\appendix
\section{Critical conductivity and Seebeck coefficient at a mobility edge}

A mobility edge is the energy that separates the extended states of a disordered solid from its localised states. We derive the conductivity and the Seebeck coefficient of a hole conductor whose Fermi level lies at the valence-band mobility edge, show that this position separates metallic from insulating behaviour, and evaluate the results for a model of a Sn-substituted Ge--Sb--Te crystal.

\subsection{Premises and conventions}

The elementary charge is $e>0$, Boltzmann's constant is $k$, and the temperature is $T>0$. The symbol $E$ denotes the total energy of an electron, electrostatic energy included, and increases from the valence band towards the gap. The Fermi level $\mu$ is the electrochemical potential of the electrons at the temperature in question, measured on the same scale. The mobility edge lies at $E_v$, with extended states below it and localised states above it. There is no magnetic field. Currents and gradients point along $z$, which is a principal axis of the transport tensors. The model rests on four premises.

\begin{enumerate}
\item The carriers are independent fermions in a static disordered potential. The sample is homogeneous on the scale over which $\mu$ and $T$ vary, and the occupation of the states is the local Fermi function
\begin{equation}
f(E,z)=\phi\!\left(\frac{E-\mu(z)}{kT(z)}\right),\qquad \phi(y)=\frac{1}{\exp(y)+1}.
\label{eq:fermi}
\end{equation}

\item The scattering that limits the current is elastic, so that each energy interval carries its own current. The electron flux in the interval $dE$ is proportional to the gradient of the occupation at fixed total energy,
\begin{equation}
dJ=-\frac{\Sigma(E)}{e^{2}}\,\frac{\partial f}{\partial z}\,dE .
\label{eq:flux}
\end{equation}
This relation defines the spectral conductivity $\Sigma(E)$. The model contains neither hopping between localised states nor phonon drag.

\item The response is linear: currents are calculated to first order in the gradients of $\mu$ and $T$.

\item With $x=E_v-E$ the hole energy measured from the edge into the band, the spectral conductivity is assumed to be
\begin{equation}
\Sigma=
\begin{cases}
Bx^{s}, & x>0,\\
0, & x\le 0,
\end{cases}
\label{eq:power}
\end{equation}
where $B>0$ and $s\ge 0$ are independent of temperature. Since $\Sigma$ vanishes at all energies above $E_v$, the conduction band is not part of the model.
\end{enumerate}

The coefficient $B$ has the dimension of a conductivity divided by the $s$th power of an energy. The voltage is $V=-\mu/e$, and the driving field is $\mathcal{E}=-dV/dz=(1/e)\,d\mu/dz$. The conductivity $\sigma$ and the Seebeck coefficient $S$ are defined by writing the electric current density as
\begin{equation}
j=\sigma\left(\mathcal{E}-S\,\frac{dT}{dz}\right).
\label{eq:def}
\end{equation}
On open circuit this gives $S=-dV/dT$, so a positive $S$ means that the cold end is at the higher voltage.

\subsection{Transport coefficients as energy integrals}

The occupation in Eq.~\eqref{eq:fermi} depends on position through the argument $y=(E-\mu)/kT$. At fixed $E$,
\begin{equation}
\frac{\partial y}{\partial z}=-\frac{1}{kT}\left(\frac{d\mu}{dz}+\frac{E-\mu}{T}\,\frac{dT}{dz}\right),
\end{equation}
while $\partial f/\partial E=\phi'(y)/kT$. The chain rule therefore gives
\begin{equation}
\frac{\partial f}{\partial z}=\left(-\frac{\partial f}{\partial E}\right)\left(e\mathcal{E}+\frac{E-\mu}{T}\,\frac{dT}{dz}\right).
\label{eq:grad}
\end{equation}
Each electron carries the charge $-e$. Multiplying Eq.~\eqref{eq:flux} by $-e$, inserting Eq.~\eqref{eq:grad} and integrating over energy, we obtain
\begin{equation}
j=\int\Sigma(E)\left(-\frac{\partial f}{\partial E}\right)\left(\mathcal{E}+\frac{E-\mu}{eT}\,\frac{dT}{dz}\right)dE .
\label{eq:current}
\end{equation}
The last bracket is already of first order in the gradients. By premise 3 the factors that multiply the gradients, including the position of the edge within $\Sigma$, are therefore taken at their equilibrium values. Comparison of the coefficients of $\mathcal{E}$ and $dT/dz$ with those in Eq.~\eqref{eq:def} yields
\begin{align}
\sigma&=\int\Sigma(E)\left(-\frac{\partial f}{\partial E}\right)dE,
\label{eq:sigma}\\
S&=\frac{1}{eT\sigma}\int\Sigma(E)\,(\mu-E)\left(-\frac{\partial f}{\partial E}\right)dE .
\label{eq:seebeck}
\end{align}
Thus $eTS$ is the mean of $\mu-E$, with each energy weighted by its contribution to the conductivity. States below the Fermi level contribute to $S$ with a positive sign.

\subsection{Reduction to one family of integrals}

Introduce the offset $\Delta$ of the Fermi level from the edge and two dimensionless variables,
\begin{equation}
\Delta=E_v-\mu,\qquad \xi=\frac{\Delta}{kT},\qquad u=\frac{x}{kT}.
\end{equation}
The Fermi level lies among the extended states for $\Delta>0$ and among the localised states for $\Delta<0$. In these variables $\mu-E=x-\Delta=kT(u-\xi)$. The derivative of the Fermi function is expressed through
\begin{equation}
w(y)=-\phi'(y)=\frac{\exp(y)}{[\exp(y)+1]^{2}}=\frac{1}{4\cosh^{2}(y/2)} .
\label{eq:kernel}
\end{equation}
This function is even and obeys $0<w(y)\le\exp(-|y|)$. Because it is even, the change from electron energy to hole energy leaves its form unchanged:
\begin{equation}
-\frac{\partial f}{\partial E}=\frac{w(\xi-u)}{kT}=\frac{w(u-\xi)}{kT}.
\end{equation}
By Eq.~\eqref{eq:power} the integrals run over $u>0$, where $\Sigma=B(kT)^{s}u^{s}$ and $|dE|=kT\,du$. Define
\begin{equation}
I_s(\xi)=\int_0^\infty u^{s}\,w(u-\xi)\,du ,
\label{eq:Is}
\end{equation}
which converges for every $s\ge0$ and every real $\xi$ by the bound on $w$. Equation~\eqref{eq:sigma} is then $B(kT)^{s}I_s$. The integral in Eq.~\eqref{eq:seebeck} contains the further factor $kT(u-\xi)$ and equals $B(kT)^{s+1}(I_{s+1}-\xi I_s)$. Hence
\begin{equation}
\sigma=B(kT)^{s}I_s(\xi),\qquad
S=\frac{k}{e}\left[\frac{I_{s+1}(\xi)}{I_s(\xi)}-\xi\right].
\label{eq:scaling}
\end{equation}
The coefficient $B$ has cancelled from $S$, and the offset and the temperature enter $S$ through their ratio $\xi$.

\subsection{Fermi level at the edge}

Set $\xi=0$ and take first $s>0$. Since $w=-\phi'$, integration by parts gives
\begin{equation}
I_s(0)=\Bigl[-u^{s}\phi(u)\Bigr]_0^\infty+s\int_0^\infty u^{s-1}\phi(u)\,du .
\label{eq:parts}
\end{equation}
The boundary term vanishes at the lower limit because $s>0$, and at the upper limit because $\phi$ decays exponentially. To evaluate the remaining integral, write $\phi(u)=\exp(-u)/[1+\exp(-u)]$ as a finite geometric sum with its remainder,
\begin{equation}
\phi(u)=\sum_{n=1}^{N}(-1)^{n-1}\exp(-nu)+(-1)^{N}\exp(-Nu)\,\phi(u).
\label{eq:geom}
\end{equation}
The substitution $t=nu$ turns the integral of each term into Euler's integral for the gamma function,
\begin{equation}
\int_0^\infty u^{s-1}\exp(-nu)\,du=\frac{\Gamma(s)}{n^{s}} .
\end{equation}
Because $\phi(u)<\exp(-u)$, the integral of the remainder is bounded in magnitude by
\begin{equation}
\int_0^\infty u^{s-1}\exp[-(N+1)u]\,du=\frac{\Gamma(s)}{(N+1)^{s}},
\end{equation}
which tends to zero as $N\to\infty$ for every $s>0$. The sum may therefore be extended to infinity, where it defines the Dirichlet eta function,
\begin{equation}
\eta(s)=\sum_{n=1}^{\infty}\frac{(-1)^{n-1}}{n^{s}} .
\label{eq:eta}
\end{equation}
With $s\,\Gamma(s)=\Gamma(s+1)$, Eq.~\eqref{eq:parts} becomes
\begin{equation}
I_s(0)=\Gamma(s+1)\,\eta(s).
\label{eq:moment}
\end{equation}
For $s=0$, a step in the spectral conductivity, direct integration gives $I_0(0)=\phi(0)=1/2$. Equation~\eqref{eq:moment} covers this case too if we put $\eta(0)=1/2$, which is the value of the analytic continuation of Eq.~\eqref{eq:eta}.

We now insert Eq.~\eqref{eq:moment} into Eq.~\eqref{eq:scaling}, once with index $s$ and once with index $s+1$, and use $\Gamma(s+2)=(s+1)\Gamma(s+1)$. The critical conductivity and the critical Seebeck coefficient are
\begin{align}
\sigma_c&=B\,\Gamma(s+1)\,\eta(s)\,(kT)^{s},
\label{eq:sigmac}\\
S_c&=\frac{k}{e}\,(s+1)\,\frac{\eta(s+1)}{\eta(s)} .
\label{eq:Sc}
\end{align}
They hold under premises 1--4 for $s\ge0$, at any temperature at which $\mu=E_v$. The Seebeck coefficient is positive, since every conducting state lies below the Fermi level. It is independent of temperature, since the mean hole energy $eTS_c$ is proportional to $kT$.

The value of $S_c$ determines the exponent. Let $\langle\cdots\rangle$ denote the average over $u>0$ with the normalised weight $u^{s}w(u)/I_s(0)$, so that $eS_c/k=\langle u\rangle$. Differentiation with respect to $s$ brings a factor $\ln u$ into both the numerator and the normalisation, whence
\begin{equation}
\frac{d\langle u\rangle}{ds}=\langle u\ln u\rangle-\langle u\rangle\langle\ln u\rangle
=\tfrac12\bigl\langle(u-u')(\ln u-\ln u')\bigr\rangle>0 .
\label{eq:mono}
\end{equation}
In the last average $u$ and $u'$ are independent variables with the same weight, and the inequality follows because the logarithm is increasing. Thus $S_c$ rises strictly with $s$, and a given $S_c$ belongs to at most one exponent. By Eq.~\eqref{eq:sigmac} the same exponent is the slope $d\ln\sigma_c/d\ln T$. The model therefore ties the Seebeck coefficient to the temperature dependence of the conductivity without reference to $B$.

Two values of $\eta$ are needed below. The series for $\ln(1+t)$ at $t=1$ gives $\eta(1)=\ln2$. Subtracting twice the even terms from Euler's sum $\sum n^{-2}=\pi^{2}/6$ gives $\eta(2)=(1-\tfrac12)\pi^{2}/6=\pi^{2}/12$. The smallest value of $S_c$, reached at $s=0$, is consequently $(k/e)\,2\ln2$.

\subsection{The two sides of the edge}

To see in what sense the values at $\Delta=0$ are critical, take $s>0$ and let $T\to0$ at fixed nonzero $\Delta$.

For $\Delta>0$ we have $\xi\to+\infty$. With $y=u-\xi$,
\begin{equation}
I_s=\int_{-\xi}^{\infty}(\xi+y)^{s}w(y)\,dy,\qquad
I_{s+1}-\xi I_s=\int_{-\xi}^{\infty}y\,(\xi+y)^{s}w(y)\,dy .
\end{equation}
By the bound on $w$, the region $|y|>\xi/2$ contributes terms that decay exponentially with $\xi$. In the remaining region we expand $(\xi+y)^{s}=\xi^{s}+s\xi^{s-1}y+\cdots$. Over the whole real axis $w$ has unit integral, its odd moments vanish, and its second moment is $2I_2(0)=4\eta(2)=\pi^{2}/3$. The leading terms of the two integrals are therefore $\xi^{s}$ and $(\pi^{2}/3)s\,\xi^{s-1}$, and
\begin{equation}
\sigma\simeq B\Delta^{s},\qquad S\simeq\frac{\pi^{2}}{3}\,\frac{k}{e}\,\frac{s\,kT}{\Delta},
\label{eq:metal}
\end{equation}
with relative corrections of order $\xi^{-2}$.

For $\Delta<0$ we have $\xi\to-\infty$. The function
\begin{equation}
\exp(-\xi)\,w(u-\xi)=\frac{\exp(-u)}{[1+\exp(\xi-u)]^{2}}
\end{equation}
is bounded by $\exp(-u)$ and tends to it. Dominated convergence gives $\exp(-\xi)I_s\to\Gamma(s+1)$, so that $I_{s+1}/I_s\to s+1$ and
\begin{equation}
\sigma\simeq B\,\Gamma(s+1)(kT)^{s}\exp\!\left(-\frac{|\Delta|}{kT}\right),\qquad
S\simeq\frac{k}{e}\left(\frac{|\Delta|}{kT}+s+1\right).
\label{eq:insulator}
\end{equation}

On the metallic side, Eq.~\eqref{eq:metal}, the conductivity stays finite and $S$ vanishes as $T\to0$. On the insulating side, Eq.~\eqref{eq:insulator}, the conductivity vanishes exponentially and $S$ diverges. The case $\Delta=0$ is the boundary between them: the conductivity vanishes as a power of $T$, while $S$ keeps the finite value $S_c$.

\subsection{Small offsets and fixed hole number}

In Eq.~\eqref{eq:Is} a derivative of $w(u-\xi)$ with respect to $\xi$ equals minus its derivative with respect to $u$. For $s\ge1$, an integration by parts with vanishing boundary terms then gives
\begin{equation}
\frac{dI_s}{d\xi}=s\,I_{s-1}(\xi).
\label{eq:recur}
\end{equation}
The derivative of the bracket in Eq.~\eqref{eq:scaling} is accordingly $(s+1)-sI_{s+1}I_{s-1}/I_s^{2}-1$. Evaluating both derivatives at $\xi=0$ with Eq.~\eqref{eq:moment}, we find for $s\ge1$
\begin{align}
\frac{\sigma}{\sigma_c}&=1+\frac{\eta(s-1)}{\eta(s)}\,\xi+O(\xi^{2}),
\label{eq:linsigma}\\
S-S_c&=\frac{k}{e}\left[s-(s+1)\frac{\eta(s+1)\,\eta(s-1)}{\eta(s)^{2}}\right]\xi+O(\xi^{2}).
\label{eq:linS}
\end{align}
The departure from the critical values is thus governed by the offset measured in units of $kT$.

If the hole density $p$ is held fixed instead of the Fermi level, $\Delta$ depends on temperature. For this case we add a premise on the density of states $g(x)$, which counts localised and extended states together. It is independent of temperature, smooth and positive near $x=0$, integrable on the gap side, and grows no faster than a power of $x$ on the band side. The occupation of a state by a hole is $1-f=\phi((x-\Delta)/kT)$, and the Sommerfeld expansion gives
\begin{equation}
p=\int_{-\infty}^{\Delta}g(x)\,dx+\frac{\pi^{2}}{6}(kT)^{2}g'(\Delta)+O(T^{4}).
\end{equation}
Let the Fermi level lie at the edge at $T=0$, so that $p=\int_{-\infty}^{0}g\,dx$. Subtraction of the two expressions leaves $g(0)\Delta+(\pi^{2}/6)(kT)^{2}g'(0)=0$ to order $T^{2}$, or
\begin{equation}
\xi=-\frac{\pi^{2}}{6}\,\frac{kT}{W}+O(T^{3}),\qquad \frac{1}{W}=\frac{g'(0)}{g(0)} .
\label{eq:drift}
\end{equation}
Since $\xi\to0$ as $T\to0$, Eqs.~\eqref{eq:sigmac} and \eqref{eq:Sc} are also the low-temperature limits at fixed hole density. For $s\ge1$ their leading corrections follow by inserting Eq.~\eqref{eq:drift} into Eqs.~\eqref{eq:linsigma} and \eqref{eq:linS}.

\subsection{The linear edge}

For $s=1$ the values of $\eta(1)$ and $\eta(2)$ reduce the critical coefficients to
\begin{equation}
\sigma_c=B\,kT\ln2,\qquad S_c=\frac{k}{e}\,\frac{\pi^{2}}{6\ln2}.
\label{eq:critone}
\end{equation}
The dependence on the offset can be given in closed form. Direct integration yields $I_0(\xi)=\phi(-\xi)$. We integrate Eq.~\eqref{eq:recur} twice from $\xi=-\infty$, where every $I_s$ vanishes, and obtain $I_1=\ln(1+\exp\xi)$ and $I_2=-2\,\mathrm{Li}_2(-\exp\xi)$. Here $\mathrm{Li}_2(y)=-\int_0^{y}t^{-1}\ln(1-t)\,dt$ is the dilogarithm. Equation~\eqref{eq:scaling} becomes
\begin{equation}
\sigma=B\,kT\ln(1+\exp\xi),\qquad
S=\frac{k}{e}\left[\frac{-2\,\mathrm{Li}_2(-\exp\xi)}{\ln(1+\exp\xi)}-\xi\right],
\label{eq:closed}
\end{equation}
and the first-order changes are
\begin{equation}
\frac{\sigma-\sigma_c}{\sigma_c}\simeq\frac{\xi}{2\ln2},\qquad
S-S_c\simeq\frac{k}{e}\left[1-\frac{\pi^{2}}{12(\ln2)^{2}}\right]\xi .
\label{eq:linone}
\end{equation}
The last bracket equals $-0.712$, so a small shift of the Fermi level into the band raises $\sigma$ and lowers $S$.

\subsection{Numerical illustration}

Consider a model of a Sn-substituted Ge--Sb--Te crystal that obeys premises 1--4 with $s=1$, at $T=5$~K. We assume that the Sn content sets the offset $\Delta$ and has been chosen to put the Fermi level at the edge. For the slope of the spectral conductivity we assume $B=1$~S\,cm$^{-1}$\,meV$^{-1}$. The numbers that follow are properties of this model.

The thermal energy is $kT=0.431$~meV, and $k/e=86.17$~$\mu$V/K. Equation~\eqref{eq:critone} gives
\begin{equation}
\sigma_c=0.299\ \mathrm{S\,cm^{-1}},\qquad
S_c=2.373\,\frac{k}{e}=+204.5\ \mu\mathrm{V\,K^{-1}} .
\end{equation}
The conductivity is proportional to the assumed $B$, whereas the Seebeck coefficient follows from $s=1$ and $\Delta=0$. The holes that carry the current lie on average $eTS_c=1.02$~meV beyond the edge. For Fermi levels displaced to either side, Eq.~\eqref{eq:closed} gives the following values at the same temperature.

\begin{center}
\begin{tabular}{cccc}
\hline
$\Delta$ (meV) & $\xi$ & $\sigma$ (S\,cm$^{-1}$) & $S$ ($\mu$V\,K$^{-1}$)\\
\hline
$-1$ & $-2.32$ & 0.0404 & 376\\
$-0.1$ & $-0.232$ & 0.252 & 219\\
$0$ & $0$ & 0.299 & 205\\
$+0.1$ & $+0.232$ & 0.352 & 191\\
$+1$ & $+2.32$ & 1.04 & 103\\
\hline
\end{tabular}
\end{center}

From the first row to the last the conductivity rises by a factor of 25.8 and the Seebeck coefficient falls by a factor of 3.66.

A single horizontal line, $S_c=204.5$~$\mu$V/K at $\Delta=0$, separates the insulating from the metallic curves in the figure, which shows $S$ from Eq.~\eqref{eq:closed} against temperature for $s=1$ with $\Delta$ held fixed at each of the five tabulated offsets. On cooling, $S$ grows without bound for $\Delta<0$ and falls towards zero for $\Delta>0$, as Eqs.~\eqref{eq:insulator} and \eqref{eq:metal} require. For $kT\gg|\Delta|$ the curves approach $S_c$ from both sides, so the smaller the offset, the lower the temperature needed to reveal its sign.

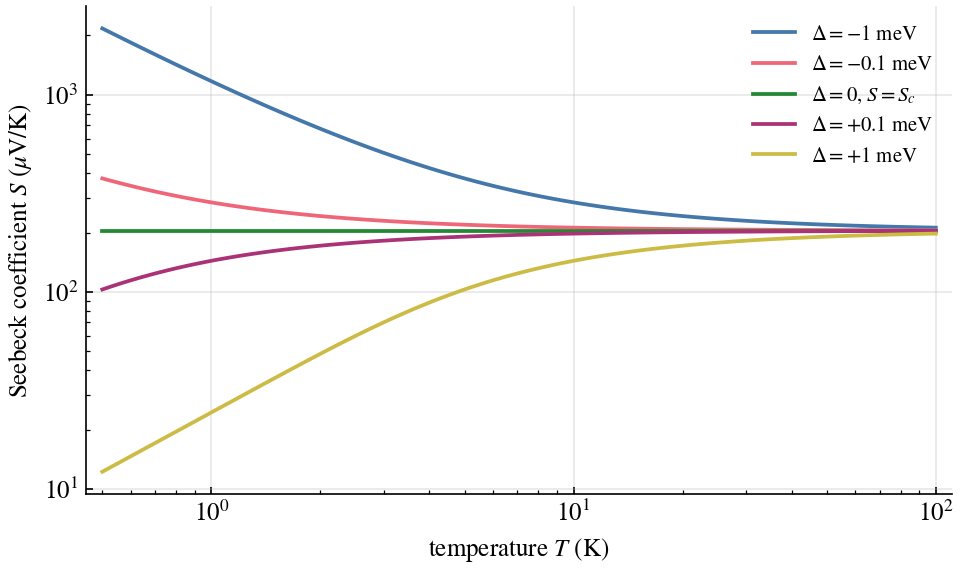

Finally, let the same model crystal have a fixed hole density, with the Fermi level at the edge at $T=0$, and assume $W=50$~meV for the energy scale of its density of states. At 5~K, Eq.~\eqref{eq:drift} gives $\xi=-0.0142$, a displacement of the Fermi level towards the gap. By Eq.~\eqref{eq:linone} the conductivity then lies 1.0\,\% below $\sigma_c$, and the Seebeck coefficient lies 0.87~$\mu$V/K above $S_c$.